Dear colleague,

You asked how far a ridge keeps two wafers apart. I first give an attempt that is WRONG, because its mistake is instructive, and then the repair.

The model
A straight rigid ridge of height H and negligible width separates two thin plates of bending stiffness D₁ and D₂. On each side a strip of length L stays open. The plates bend without shear strain and have zero slope at the ridge and at the bond front. W is the reversible work of separation per unit bonded area. All energies and forces below are for one side, per unit length of ridge.

With x measured from the ridge, the gap is

w = H(1 − 3x²/L² + 2x³/L³).

The plates carry equal and opposite loads, so they share the gap in inverse proportion to their stiffnesses. Their bending energy is

U = ½Dₛ ∫₀ᴸ (w″)² dx = 6DₛH²/L³, with Dₛ = D₁D₂/(D₁ + D₂).

The ridge force is F = ∂U/∂H = 12DₛH/L³, which gives U = F²L³/(24Dₛ).

WRONG attempt
Hold F fixed and equate the loss of bending energy to the work of separation:

−(∂U/∂L)_F = W   (faulty line)
−F²L²/(8Dₛ) = W
L⁴ = −18DₛH²/W   (wrong)

No positive L satisfies this. Since U + WL rises with L at fixed F, the attempt concludes that the strip closes completely: L = 0.

The symptom
A fourth power of a length has come out negative. The conclusion fails too: at fixed H > 0, the energy 6DₛH²/L³ grows without bound as L → 0, so the strip cannot close completely.

The faulty line
When L grows at fixed F, the gap at the ridge, FL³/(12Dₛ), grows as well, and the force does work. The faulty line leaves that work out. The energy to differentiate is U − FH, not U.

The mended derivation
Since FH = 2U, we have U − FH = −U, and the sign turns round:

−[∂(U − FH)/∂L]_F = F²L²/(8Dₛ) = 18DₛH²/L⁴.

Your rigid ridge actually fixes H, so its force does no work as L changes. Differentiating U directly gives the same release rate:

−(∂U/∂L)_H = 18DₛH²/L⁴.

Setting this equal to W gives

L⁴ = 18DₛH²/W.

At fixed H the second derivative of U + WL is 72DₛH²/L⁵ > 0, so this length is a minimum of the energy.

Your nitride step
Take H = 30 nm under a (001) silicon wafer 50 µm thick, with the ridge along [010]. I assume a rigid, flat lower support, so D₂ → ∞ and Dₛ = D₁, and an assumed W = 0.02 J/m².

For bending with no strain along the ridge and no stress normal to the wafer, the modulus is C₁₁ − C₁₂²/C₁₁. The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) make it 141 GPa. Multiplying by thickness³/12 gives Dₛ = 0.00147 N m.

The mended result is L = 186 µm on each side, or 3.7 wafer thicknesses. This is the length in the shear-free plate model with the assumed W.

At fixed H the energy U + WL has its minimum at the mended L, whereas the wrong attempt's U + WL at fixed F only rises with L and so favours closure. Both are plotted against L for your wafer, with W = 0.02 J/m² and either H = 30 nm or F = 82.5 N/m, the ridge force at the mended L.

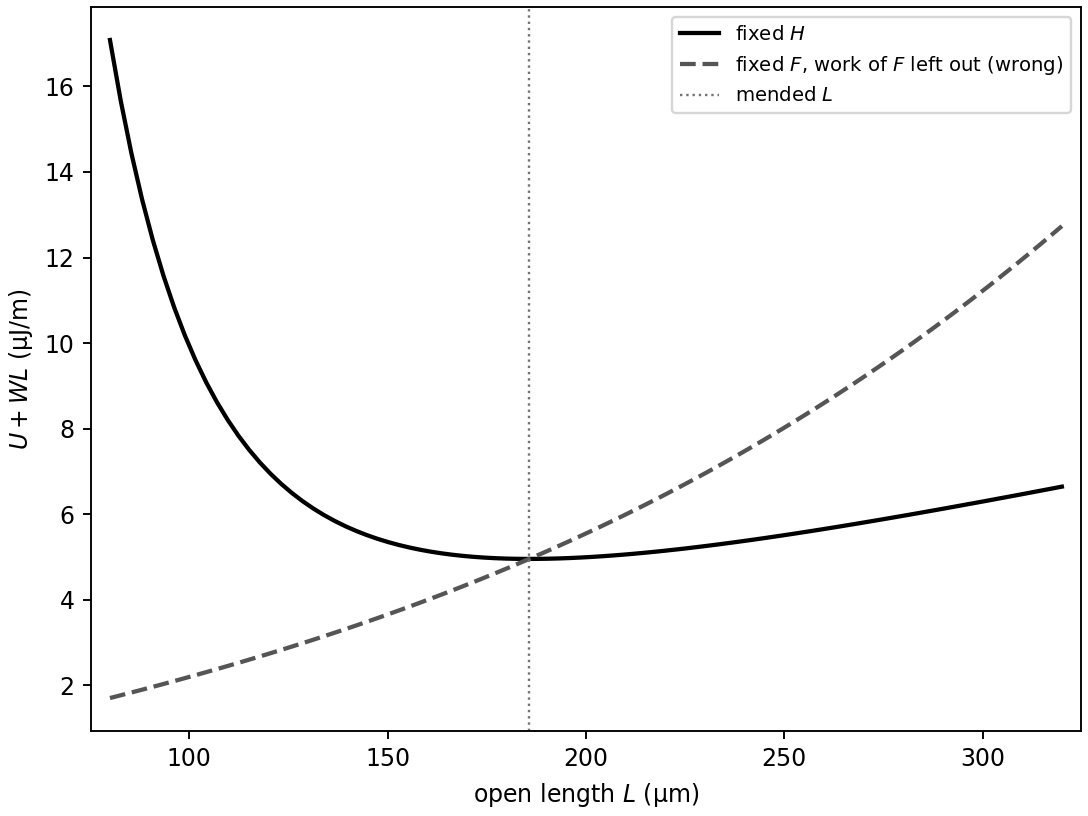

The wrong attempt gives L = 0, so it misses the whole 186 µm on each side, an error of 100 percent. At the mended L it puts the release rate at −0.02 J/m² instead of +0.02 J/m², an error of 0.0400 J/m² in magnitude.